\section*{How does the initial drop of $T_{\mathrm g}$ with moisture follow from entropy continuity?}

My underfill has a dry glass transition temperature of 410 K. It has taken up moisture until water makes up 1\% of the combined mass of polymer and water. I want to estimate the wet glass transition from the heat-capacity steps of the two components, treating them as an ideal mixture whose entropy is continuous at the glass transition. How do I get the slope at small water content from the entropy itself? Do the heat capacities go in per gram or per mole, and what changes if the underfill contains filler?

\section*{Answer}

Let $w$ be the mass fraction of water in the polymer--water mixture. Label dry polymer by p and water by w. Write $T_{\mathrm{gp}}$ and $T_{\mathrm{gw}}$ for the glass transition temperatures of the pure components, with $T_{\mathrm{gw}}<T_{\mathrm{gp}}$, and $\Delta c_{\mathrm p}$ and $\Delta c_{\mathrm w}$ for their heat-capacity steps per unit mass. The result to be derived is
\begin{equation}
T_{\mathrm{gp}}-T_{\mathrm g}(w)
= w\,\frac{\Delta c_{\mathrm w}}{\Delta c_{\mathrm p}}\,
T_{\mathrm{gp}}\ln\frac{T_{\mathrm{gp}}}{T_{\mathrm{gw}}}+O(w^2).
\label{eq:result}
\end{equation}
All temperatures are absolute, and the pressure is fixed throughout.

\subsection*{Premises}

\textbf{1. Two branches.} Each component $i$ has a specific entropy $s_i^{\mathrm l}(T)$ on its upper branch (rubbery polymer, liquid water) and $s_i^{\mathrm g}(T)$ on its glassy branch. Both branches are defined, by extrapolation where needed, on the whole interval $T_{\mathrm{gw}}\le T\le T_{\mathrm{gp}}$. Along each branch $ds=c\,dT/T$, where $c$ is the specific heat capacity of that branch at constant pressure.

\textbf{2. Constant steps.} The differences
\begin{equation}
\Delta c_i=c_i^{\mathrm l}-c_i^{\mathrm g}>0
\end{equation}
do not depend on temperature in that interval. The separate heat capacities may vary with temperature, provided that their difference does not.

\textbf{3. Ideal mixing.} The mixture is homogeneous, and its water content stays fixed while it passes through the transition. Its specific entropy on either branch is
\begin{equation}
s^{X}(T,w)=(1-w)\,s_{\mathrm p}^{X}(T)+w\,s_{\mathrm w}^{X}(T)+s_{\mathrm{mix}}(w),
\qquad X=\mathrm l,\mathrm g,
\label{eq:mix}
\end{equation}
with the same mixing term $s_{\mathrm{mix}}(w)$ on both branches.

\textbf{4. Continuity.} The glass transition temperature is the temperature at which the two branches have equal entropy. This holds for each pure component and for the mixture.

\subsection*{Step 1: the entropy difference of a pure component}

Define the difference between the branches of component $i$,
\begin{equation}
D_i(T)=s_i^{\mathrm l}(T)-s_i^{\mathrm g}(T).
\end{equation}
Subtracting $ds=c\,dT/T$ on the glassy branch from the same relation on the upper branch gives
\begin{equation}
\frac{dD_i}{dT}=\frac{c_i^{\mathrm l}-c_i^{\mathrm g}}{T}=\frac{\Delta c_i}{T}.
\end{equation}
Premise 4 supplies the starting value $D_i(T_{\mathrm{g}i})=0$. Since $\Delta c_i$ is constant, it comes out of the integral:
\begin{equation}
D_i(T)=\int_{T_{\mathrm{g}i}}^{T}\frac{\Delta c_i}{T'}\,dT'
=\Delta c_i\ln\frac{T}{T_{\mathrm{g}i}}.
\label{eq:Di}
\end{equation}
This is where the logarithm originates: a constant step in heat capacity produces an entropy difference that grows with the logarithm of temperature. Between the two pure transitions, $D_{\mathrm p}$ is negative and $D_{\mathrm w}$ is positive.

\subsection*{Step 2: the condition for the mixture}

Take the difference of equation \eqref{eq:mix} between its two branches. The mixing term is the same on both and cancels, so its form is not needed. With equation \eqref{eq:Di} for each component, the difference for the mixture becomes
\begin{equation}
D(T,w)=(1-w)\,\Delta c_{\mathrm p}\ln\frac{T}{T_{\mathrm{gp}}}
+w\,\Delta c_{\mathrm w}\ln\frac{T}{T_{\mathrm{gw}}}.
\label{eq:D}
\end{equation}
Premise 4 then defines $T_{\mathrm g}(w)$ through
\begin{equation}
D\bigl(T_{\mathrm g}(w),w\bigr)=0.
\label{eq:cond}
\end{equation}

This condition has one solution in the interval. At the lower end,
\begin{equation}
D(T_{\mathrm{gw}},w)=-(1-w)\,\Delta c_{\mathrm p}\ln\frac{T_{\mathrm{gp}}}{T_{\mathrm{gw}}}\le 0,
\end{equation}
and at the upper end,
\begin{equation}
D(T_{\mathrm{gp}},w)=w\,\Delta c_{\mathrm w}\ln\frac{T_{\mathrm{gp}}}{T_{\mathrm{gw}}}\ge 0.
\end{equation}
In between, $D$ rises strictly with temperature, because
\begin{equation}
\frac{\partial D}{\partial T}=\frac{(1-w)\,\Delta c_{\mathrm p}+w\,\Delta c_{\mathrm w}}{T}>0 .
\label{eq:dDdT}
\end{equation}
A continuous, strictly rising function that goes from a value $\le0$ to a value $\ge0$ has one zero. The transition of the mixture therefore lies inside the interval on which the premises were stated.

\subsection*{Step 3: solving for the glass transition}

Two dimensionless parameters shorten the algebra:
\begin{equation}
\kappa=\frac{\Delta c_{\mathrm w}}{\Delta c_{\mathrm p}},\qquad
\Lambda=\ln\frac{T_{\mathrm{gp}}}{T_{\mathrm{gw}}}>0 .
\end{equation}
The second logarithm in equation \eqref{eq:D} can be referred to the dry polymer,
\begin{equation}
\ln\frac{T_{\mathrm g}}{T_{\mathrm{gw}}}=\ln\frac{T_{\mathrm g}}{T_{\mathrm{gp}}}+\Lambda .
\end{equation}
Insert this in the condition \eqref{eq:cond}, divide by $\Delta c_{\mathrm p}$ and collect the terms in $\ln(T_{\mathrm g}/T_{\mathrm{gp}})$:
\begin{equation}
\bigl[1+(\kappa-1)w\bigr]\ln\frac{T_{\mathrm g}}{T_{\mathrm{gp}}}+\kappa w\Lambda=0 .
\end{equation}
The bracket equals $(1-w)+\kappa w$ and is positive for $0\le w\le1$, so it can be divided out. Exponentiation gives
\begin{equation}
T_{\mathrm g}(w)=T_{\mathrm{gp}}\,e^{-f(w)},\qquad
f(w)=\frac{\kappa\Lambda w}{1+(\kappa-1)w}.
\label{eq:closed}
\end{equation}
Both end points come out as they must. At $w=0$ the exponent vanishes and $T_{\mathrm g}=T_{\mathrm{gp}}$. At $w=1$ the exponent is $-\Lambda$ and $T_{\mathrm g}=T_{\mathrm{gp}}e^{-\Lambda}=T_{\mathrm{gw}}$.

\subsection*{Step 4: the initial slope}

The quotient rule gives
\begin{equation}
f'(w)=\kappa\Lambda\,\frac{1+(\kappa-1)w-(\kappa-1)w}{[1+(\kappa-1)w]^2}
=\frac{\kappa\Lambda}{[1+(\kappa-1)w]^2},
\end{equation}
and the chain rule gives $dT_{\mathrm g}/dw=-T_{\mathrm g}(w)\,f'(w)$. At $w=0$, where $T_{\mathrm g}=T_{\mathrm{gp}}$ and $f'(0)=\kappa\Lambda$,
\begin{equation}
\left.\frac{dT_{\mathrm g}}{dw}\right|_{w=0}
=-\kappa\Lambda T_{\mathrm{gp}}
=-\frac{\Delta c_{\mathrm w}}{\Delta c_{\mathrm p}}\,T_{\mathrm{gp}}\ln\frac{T_{\mathrm{gp}}}{T_{\mathrm{gw}}}.
\label{eq:slope}
\end{equation}
Multiplying by $w$ and reversing the sign gives the drop in equation \eqref{eq:result}.

\subsection*{The same slope from an entropy balance}

The slope also follows without solving for $T_{\mathrm g}(w)$. Start from dry polymer at $T_{\mathrm{gp}}$, where its two branches have equal entropy. At this temperature the upper branch of water lies above its glassy branch by $\Delta c_{\mathrm w}\Lambda$. A small mass fraction $w$ of water therefore gives the mixture an entropy difference $w\,\Delta c_{\mathrm w}\Lambda$ to first order.

Continuity requires this difference to be removed. Cooling by a small amount $\delta$ changes the polymer's contribution by
\begin{equation}
\Delta c_{\mathrm p}\ln\frac{T_{\mathrm{gp}}-\delta}{T_{\mathrm{gp}}}
=-\frac{\Delta c_{\mathrm p}\,\delta}{T_{\mathrm{gp}}}+O(\delta^2).
\end{equation}
The effect of the cooling on the water term is of order $w\delta$, which is second order. Setting the first-order sum to zero,
\begin{equation}
w\,\Delta c_{\mathrm w}\Lambda-\frac{\Delta c_{\mathrm p}\,\delta}{T_{\mathrm{gp}}}=0
\quad\Longrightarrow\quad
\delta=w\,\frac{\Delta c_{\mathrm w}}{\Delta c_{\mathrm p}}\,T_{\mathrm{gp}}\Lambda ,
\end{equation}
in agreement with equation \eqref{eq:slope}. The balance shows the role of each factor. A larger step of water supplies more entropy to be compensated, while a larger step of the polymer compensates more entropy per kelvin of cooling.

\subsection*{Per gram or per mole?}

Mass fractions go with steps per unit mass, and mole fractions go with steps per mole. Choose a formula unit of the polymer with molar mass $M_{\mathrm p}$, and let $M_{\mathrm w}$ be the molar mass of water. The mole fraction of water is
\begin{equation}
x=\frac{w/M_{\mathrm w}}{w/M_{\mathrm w}+(1-w)/M_{\mathrm p}}
=\frac{M_{\mathrm p}}{M_{\mathrm w}}\,w+O(w^2),
\end{equation}
and the molar steps are $\Delta C_i=M_i\,\Delta c_i$. Hence
\begin{equation}
x\,\frac{\Delta C_{\mathrm w}}{\Delta C_{\mathrm p}}
=\frac{M_{\mathrm p}}{M_{\mathrm w}}\,w\,
\frac{M_{\mathrm w}\,\Delta c_{\mathrm w}}{M_{\mathrm p}\,\Delta c_{\mathrm p}}+O(w^2)
=w\,\frac{\Delta c_{\mathrm w}}{\Delta c_{\mathrm p}}+O(w^2).
\end{equation}
The molar masses cancel, and so does the choice of formula unit. Combining a mass fraction with molar steps would instead change the slope by the factor $M_{\mathrm w}/M_{\mathrm p}$.

If moisture is reported as a mass gain $u$ relative to the dry polymer, then $w=u/(1+u)=u+O(u^2)$. The initial slope with respect to $u$ is therefore the same as with respect to $w$.

\subsection*{What filler changes}

Let filler make up a mass fraction $\phi$ of the moist composite. Assume that it takes up no water, has a single entropy branch $s_{\mathrm f}(T)$, leaves the branches of the polymer--water mixture unchanged and adds its entropy in proportion to its mass. The composite then has specific entropy $\phi s_{\mathrm f}+(1-\phi)s^X$, and the difference between its branches is
\begin{equation}
\phi\,(s_{\mathrm f}-s_{\mathrm f})+(1-\phi)\,D(T,w)=(1-\phi)\,D(T,w).
\end{equation}
For $\phi<1$ this vanishes at the same temperature as $D$ itself, so the formula keeps its form. What changes is the conversion of the water content. If water is a fraction $W$ of the total composite mass, its fraction in the polymer--water mixture is
\begin{equation}
w=\frac{W}{1-\phi}.
\end{equation}
It is this $w$ that enters equation \eqref{eq:result}. The water content in your question already refers to polymer plus water and needs no conversion.

\subsection*{How far the straight line is from the full model}

The closed form \eqref{eq:closed} yields a bound on the error of the linear formula. Take $\kappa\ge1$ and $0\le w\le1$. The denominator of $f$ is then at least 1, so $0\le f\le\kappa\Lambda w$. Integrating $1-s\le e^{-s}\le1$ from $0$ to $f$ gives
\begin{equation}
f-\tfrac12 f^2\le 1-e^{-f}\le f .
\label{eq:ineq}
\end{equation}
The right-hand inequality shows that the drop in the full model, $T_{\mathrm{gp}}(1-e^{-f})$, does not exceed the linear drop $T_{\mathrm{gp}}\kappa\Lambda w$. For the other side, direct subtraction gives
\begin{equation}
\kappa\Lambda w-f=\frac{\kappa\Lambda(\kappa-1)w^2}{1+(\kappa-1)w}
\le\kappa\Lambda(\kappa-1)w^2 .
\end{equation}
Let $E$ be the linear drop minus the drop in the full model. The left-hand inequality in \eqref{eq:ineq}, together with $f^2\le\kappa^2\Lambda^2w^2$, leads to
\begin{equation}
0\le E\le
T_{\mathrm{gp}}\,\kappa\Lambda\left(\kappa-1+\frac{\kappa\Lambda}{2}\right)w^2 .
\label{eq:bound}
\end{equation}
Relative to the linear drop, the error is at most $(\kappa-1+\kappa\Lambda/2)\,w$. For $\kappa\ge1$, the linear formula is thus justified when this product is small compared with 1.

\subsection*{Numbers for your underfill}

The dry transition is $T_{\mathrm{gp}}=410$ K and the water content is $w=1\%$. The remaining inputs are assumed parameters of a model polymer--water system: $T_{\mathrm{gw}}=140$ K, $\Delta c_{\mathrm w}=2000\ \mathrm{J\,kg^{-1}\,K^{-1}}$ and $\Delta c_{\mathrm p}=400\ \mathrm{J\,kg^{-1}\,K^{-1}}$. They give
\begin{equation}
\kappa=5,\qquad \Lambda=1.07.
\end{equation}
The linear formula predicts a drop of
\begin{equation}
w\,\kappa\,T_{\mathrm{gp}}\Lambda=22.0\ \mathrm{K},
\end{equation}
which places the wet glass transition at 388.0 K. The closed form \eqref{eq:closed} gives a drop of 20.6 K. The difference between the two drops is 1.38 K, within the bound of 1.47 K from equation \eqref{eq:bound}. Because the steps and $T_{\mathrm{gw}}$ are assumed, these temperatures are results of the model, not measured properties of your underfill.

Step 4, the initial slope, appears in the figure as the straight line that touches the closed form \eqref{eq:closed} at $w=0$. Both are plotted against the water content for $T_{\mathrm{gp}}=410$ K, $T_{\mathrm{gw}}=140$ K and $\kappa=5$. The two lie close together at your water content of 1\%, and at larger $w$ the straight line falls increasingly below the full model.

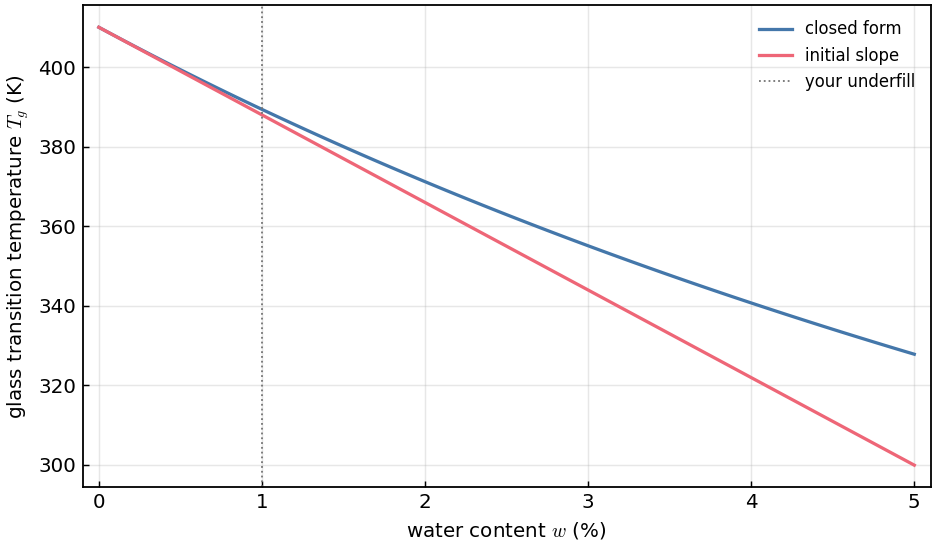

